# How does the Lee–Low–Pines shift give a Fröhlich polaron its energy and mass?

## Question

I am modelling a conduction electron in a polar oxide transistor channel. The band is isotropic and parabolic with mass $m$, and the electron couples to one dispersionless longitudinal optical (LO) mode of frequency $\omega$. The lattice is a three-dimensional continuum of large volume $\Omega$ at zero temperature:

$$
H=\frac{\mathbf p^2}{2m}+\sum_{\mathbf q}\hbar\omega\, b_{\mathbf q}^\dagger b_{\mathbf q}
+\sum_{\mathbf q}\left(V_{\mathbf q}b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+\text{h.c.}\right).
$$

In SI units, with relative permittivities $\varepsilon_\infty$ (above the LO frequency) and $\varepsilon_s$ (static), the coupling is

$$
|V_{\mathbf q}|^2=\frac{e^2\hbar\omega}{2\varepsilon_0\Omega q^2}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)
=\frac{4\pi\alpha(\hbar\omega)^2r_p}{\Omega q^2},
$$

$$
r_p=\sqrt{\frac{\hbar}{2m\omega}},\qquad
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\sqrt{\frac{m}{2\hbar\omega}} .
$$

Energies are measured from the band edge of the rigid lattice, and the zero-point energy of the phonons is left out.

I tried pinning the electron at a point and shifting every oscillator to its new equilibrium. The energy is then $-\sum_{\mathbf q}|V_{\mathbf q}|^2/\hbar\omega$. Since $|V_{\mathbf q}|^2\propto1/q^2$, equal intervals of $q$ contribute equally, and the sum diverges. How do I keep the recoil of the electron, and how do I get an energy for each total momentum $\mathbf P$, an effective mass and numbers for a channel?

## Answer

Go to the frame that moves with the electron first, and shift the oscillators afterwards. The recoil energy then enters the denominator and makes the sum converge. The derivation splits into seven short problems, each using the results before it.

### Problem 1: Remove the electron coordinate

Show that $H$ can be replaced, at fixed total momentum $\mathbf P$, by a Hamiltonian that contains phonon operators and the number vector $\mathbf P$, but no $\mathbf r$.

**Solution.** Let $\mathbf Q=\sum_{\mathbf q}\mathbf q\,b_{\mathbf q}^\dagger b_{\mathbf q}$ and $S=e^{-i\mathbf r\cdot\mathbf Q}$. For one oscillator with number operator $n=b^\dagger b$,

$$
e^{i\theta n}\,b\,e^{-i\theta n}=e^{-i\theta}b ,
$$

because $b$ lowers $n$ by one. With $\theta=\mathbf q\cdot\mathbf r$ this gives

$$
S^{-1}b_{\mathbf q}S=b_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r},\qquad
S^{-1}\mathbf pS=\mathbf p-\hbar\mathbf Q .
$$

The second relation follows from letting $\mathbf p=-i\hbar\nabla$ act on $S$. The phase factors in the coupling cancel:

$$
S^{-1}HS=\frac{(\mathbf p-\hbar\mathbf Q)^2}{2m}+\sum_{\mathbf q}\hbar\omega\,b_{\mathbf q}^\dagger b_{\mathbf q}+\sum_{\mathbf q}\left(V_{\mathbf q}b_{\mathbf q}+V_{\mathbf q}^*b_{\mathbf q}^\dagger\right).
$$

This operator commutes with $\mathbf p$. The total momentum $\mathbf p+\hbar\mathbf Q$ transforms into $S^{-1}(\mathbf p+\hbar\mathbf Q)S=\mathbf p$, so the eigenvalue of $\mathbf p$ in the new frame is the total momentum. Replacing $\mathbf p$ by $\mathbf P$ defines

$$
H(\mathbf P)=\frac{(\mathbf P-\hbar\mathbf Q)^2}{2m}+\sum_{\mathbf q}\hbar\omega\,b_{\mathbf q}^\dagger b_{\mathbf q}+\sum_{\mathbf q}\left(V_{\mathbf q}b_{\mathbf q}+V_{\mathbf q}^*b_{\mathbf q}^\dagger\right).
$$

In this frame the electron momentum is represented by $\mathbf P-\hbar\mathbf Q$.

### Problem 2: Energy of a shifted vacuum

Take the normalized coherent state $|f\rangle$ with $b_{\mathbf q}|f\rangle=f_{\mathbf q}|f\rangle$. Find $E[f]=\langle f|H(\mathbf P)|f\rangle$.

**Solution.** The terms linear in $b_{\mathbf q}$ and the phonon energy follow by replacing operators with amplitudes. The square of $\mathbf Q$ must first be normally ordered:

$$
\mathbf Q^2=\sum_{\mathbf q}q^2b_{\mathbf q}^\dagger b_{\mathbf q}
+\sum_{\mathbf q,\mathbf q'}\mathbf q\cdot\mathbf q'\,b_{\mathbf q}^\dagger b_{\mathbf q'}^\dagger b_{\mathbf q'}b_{\mathbf q}.
$$

The first sum comes from the commutator and supplies the recoil energy of each phonon. Therefore

$$
\begin{aligned}
E[f]={}&\frac{P^2}{2m}+\sum_{\mathbf q}\left(V_{\mathbf q}f_{\mathbf q}+V_{\mathbf q}^*f_{\mathbf q}^*\right)\\
&+\sum_{\mathbf q}|f_{\mathbf q}|^2\left(\hbar\omega+\frac{\hbar^2q^2}{2m}-\frac{\hbar\mathbf q\cdot\mathbf P}{m}\right)
+\frac{1}{2m}\left(\sum_{\mathbf q}\hbar\mathbf q|f_{\mathbf q}|^2\right)^2 .
\end{aligned}
$$

By the variational principle, $E[f]$ is an upper bound to the lowest energy of $H(\mathbf P)$ for every choice of $f$ with finite $E[f]$.

### Problem 3: The stationary shift

Make $E[f]$ stationary and explain why the denominator contains a reduced momentum.

**Solution.** Treat $f_{\mathbf q}$ and $f_{\mathbf q}^*$ as independent. Setting the derivative with respect to $f_{\mathbf q}^*$ to zero gives

$$
V_{\mathbf q}^*+f_{\mathbf q}\left[\hbar\omega+\frac{\hbar^2q^2}{2m}-\frac{\hbar\mathbf q}{m}\cdot\left(\mathbf P-\sum_{\mathbf q'}\hbar\mathbf q'|f_{\mathbf q'}|^2\right)\right]=0 .
$$

The bracket contains the mean momentum of the phonons. Look for a solution in which it is a fraction $\eta$ of the total,

$$
\sum_{\mathbf q}\hbar\mathbf q|f_{\mathbf q}|^2=\eta\mathbf P .
$$

Then

$$
f_{\mathbf q}=-\frac{V_{\mathbf q}^*}{D_{\mathbf q}},\qquad
D_{\mathbf q}=\hbar\omega+\frac{\hbar^2q^2}{2m}-(1-\eta)\frac{\hbar\mathbf q\cdot\mathbf P}{m}.
$$

This $|f_{\mathbf q}|^2$ is symmetric about the axis $\mathbf P$, so the phonon momentum is indeed parallel to $\mathbf P$. What remains is one scalar equation for $\eta$. The factor $1-\eta$ is the share of momentum left to the electron.

For the energy, use $V_{\mathbf q}f_{\mathbf q}+\text{c.c.}=-2|V_{\mathbf q}|^2/D_{\mathbf q}$. The round bracket in $E[f]$ equals $D_{\mathbf q}-\eta\hbar\mathbf q\cdot\mathbf P/m$. The extra piece sums to $-\eta^2P^2/m$, and the last term of $E[f]$ is $+\eta^2P^2/2m$. Hence

$$
E(P)=\frac{P^2}{2m}(1-\eta^2)-\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2}{D_{\mathbf q}} .
$$

### Problem 4: The recoil integral

Evaluate the sum and the equation for $\eta$ in closed form.

**Solution.** Use the dimensionless quantities

$$
x=qr_p,\qquad p=\frac{P}{\sqrt{2m\hbar\omega}},\qquad k=(1-\eta)p,\qquad u=\cos\angle(\mathbf q,\mathbf P).
$$

From here on $p$ is this number, no longer the momentum operator. The denominator becomes $D_{\mathbf q}=\hbar\omega(1+x^2-2kxu)$, which is positive for $0\le k<1$. Replacing the sum by $\Omega(2\pi)^{-3}\int d^3q$ cancels the $q^2$ of the volume element against the $1/q^2$ of the coupling:

$$
\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2}{D_{\mathbf q}}=\alpha\hbar\omega\,A(k),\qquad
A(k)=\frac1\pi\int_0^\infty dx\int_{-1}^{1}\frac{du}{1+x^2-2kxu}.
$$

The integrand is unchanged under $(x,u)\to(-x,-u)$. The $x$ integral can therefore be extended to the whole line and halved. Completing the square gives

$$
\int_{-\infty}^{\infty}\frac{dx}{1+x^2-2kxu}=\frac{\pi}{\sqrt{1-k^2u^2}},
$$

and the integral over $u$ yields

$$
A(k)=\frac12\int_{-1}^{1}\frac{du}{\sqrt{1-k^2u^2}}=\frac{\arcsin k}{k},\qquad A(0)=1 .
$$

The phonon momentum needs no new integral. Differentiating $1/(1+x^2-2kxu)$ with respect to $k$ produces $2xu/(1+x^2-2kxu)^2$, which is twice the integrand of the momentum sum. In units of $\sqrt{2m\hbar\omega}$,

$$
\eta p=p-k=\frac{\alpha}{2}A'(k),\qquad
A'(k)=\frac{1}{k\sqrt{1-k^2}}-\frac{\arcsin k}{k^2}.
$$

Since $\eta p=p-k$, the energy reads

$$
\frac{E(P)}{\hbar\omega}=p^2-(p-k)^2-\alpha A(k).
$$

### Problem 5: Small momentum

Find $\eta$, the energy and the effective mass for small $P$, and the mean phonon number at $P=0$.

**Solution.** The arcsine series gives

$$
A(k)=1+\frac{k^2}{6}+O(k^4),\qquad A'(k)=\frac{k}{3}+O(k^3).
$$

The momentum equation becomes $p-k=\alpha k/6+O(k^3)$, so

$$
k=\frac{p}{1+\alpha/6}+O(p^3),\qquad
\boxed{\eta=\frac{\alpha/6}{1+\alpha/6}}\quad(P\to0).
$$

Insert this in the energy, written as $2pk-k^2-\alpha A(k)$:

$$
\frac{E}{\hbar\omega}=-\alpha+2pk-\left(1+\frac\alpha6\right)k^2+O(p^4)
=-\alpha+\frac{p^2}{1+\alpha/6}+O(p^4).
$$

In ordinary units,

$$
\boxed{E(P)=-\alpha\hbar\omega+\frac{P^2}{2m(1+\alpha/6)}+O(P^4)},\qquad
m^*=m\left(1+\frac{\alpha}{6}\right).
$$

The mass has a direct reading. The derivative of $2pk-k^2-\alpha A(k)$ with respect to $k$ vanishes by the momentum equation, so $d(E/\hbar\omega)/dp=2k$. This is

$$
\frac{dE}{dP}=\frac{(1-\eta)P}{m}.
$$

The polaron velocity is the mean electron momentum divided by the band mass. The phonons carry the rest of $P$, so a given velocity requires a larger total momentum.

At $P=0$ the mean phonon number is

$$
\sum_{\mathbf q}|f_{\mathbf q}|^2=\frac{\alpha}{\pi}\int_0^\infty\frac{2\,dx}{(1+x^2)^2}=\frac{\alpha}{2}.
$$

### Problem 6: Is the parabola itself a bound?

Dropping the $O(P^4)$ terms could in principle spoil the upper bound. Show that it does not, at any $P$.

**Solution.** All coefficients in the power series of $\arcsin k$ are non-negative. Thus $A'(k)$ grows continuously from $0$ at $k=0$, and the closed form of $A'$ shows that it diverges as $k\to1$. The equation $p=k+\tfrac{\alpha}{2}A'(k)$ therefore has one solution with $0\le k<1$ for every $p\ge0$, and the shift of Problem 3 exists at every $P$.

The same signs give $A(k)\ge1+k^2/6$. At the solution,

$$
\frac{E(P)}{\hbar\omega}\le-\alpha+2pk-\left(1+\frac{\alpha}{6}\right)k^2 .
$$

The right side is a downward parabola in $k$ with its maximum at $k=p/(1+\alpha/6)$. Replacing it by that maximum gives

$$
E(P)\le-\alpha\hbar\omega+\frac{P^2}{2m(1+\alpha/6)} .
$$

Since $E(P)$ bounds the lowest energy of $H(\mathbf P)$ from above, so does the parabola.

### Problem 7: A polar oxide channel

Consider a model oxide semiconductor, treated as bulk, with these assumed parameters: band mass 0.3 $m_e$, effective LO phonon energy 50 meV, $\varepsilon_\infty=$ 4 and $\varepsilon_s=$ 10. Here $m_e$ is the free-electron mass. Find the coupling, the energy shift, the mass and the momentum share. Then compare the parabola with the full variational energy at $P/\hbar=$ 0.3 nm⁻¹.

**Solution.** The definitions in the question give $\alpha=$ 1.36 and $r_p=$ 1.59 nm. The results of Problem 5 then give:

| Quantity | Formula | Value in the model |
|---|---|---|
| Energy at $P=0$ | $-\alpha\hbar\omega$ | −67.8 meV |
| Mass ratio | $m^*/m=1+\alpha/6$ | 1.23 |
| Polaron mass | $m^*$ | 0.368 $m_e$ |
| Phonon momentum share, $P\to0$ | $\eta$ | 0.184 |
| Mean phonon number, $P=0$ | $\alpha/2$ | 0.678 |

At the chosen wavevector the scaled momentum is $p=Pr_p/\hbar=$ 0.478. Solving $p=k+\tfrac{\alpha}{2}A'(k)$ numerically gives $k=$ 0.380, so the phonons carry the fraction $\eta=1-k/p=$ 0.206 of the momentum. This exceeds the small-momentum value in the table.

The energies above the respective $P=0$ values are:

- rigid lattice, $P^2/2m$: 11.43 meV;
- polaron parabola, $P^2/2m^*$: 9.324 meV;
- full variational result, $E(P)+\alpha\hbar\omega$: 9.202 meV.

The last value lies below the parabola, as Problem 6 requires. In this variational treatment, the phonon cloud lowers the band edge of the model channel by $\alpha\hbar\omega$ and flattens the band above it.

The bound of Problem 6, by which $E(P)$ never lies above the polaron parabola, is plotted here for the model channel, with the band mass 0.3 $m_e$, $\hbar\omega=$ 50 meV, $\varepsilon_\infty=$ 4 and $\varepsilon_s=$ 10 held fixed. Each energy is measured from its own value at $P=0$. The full variational curve and the parabola nearly coincide at small $P/\hbar$, and the full curve falls increasingly below the parabola as the wavevector grows, while both stay below the rigid-lattice band.

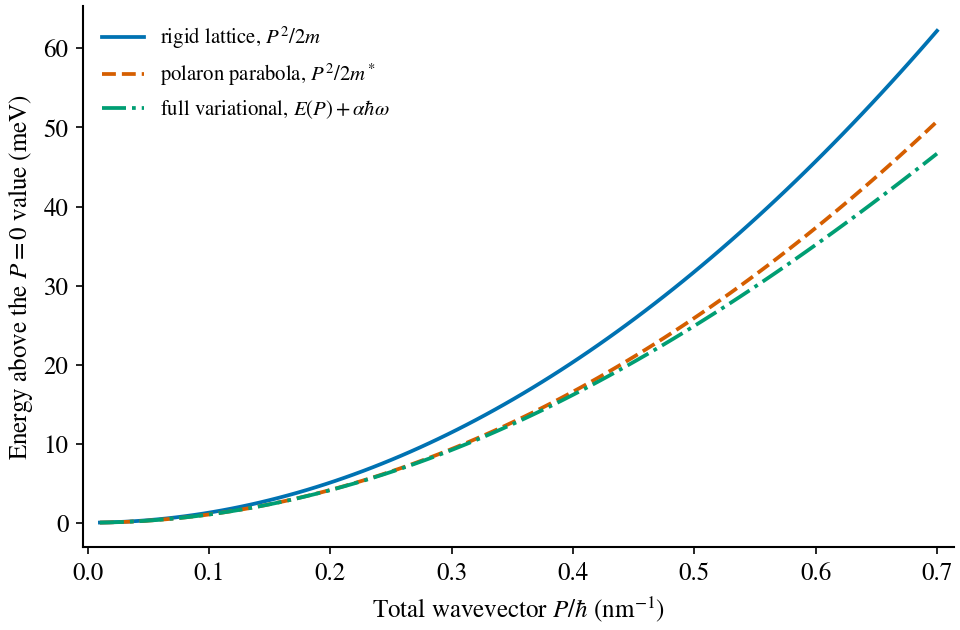

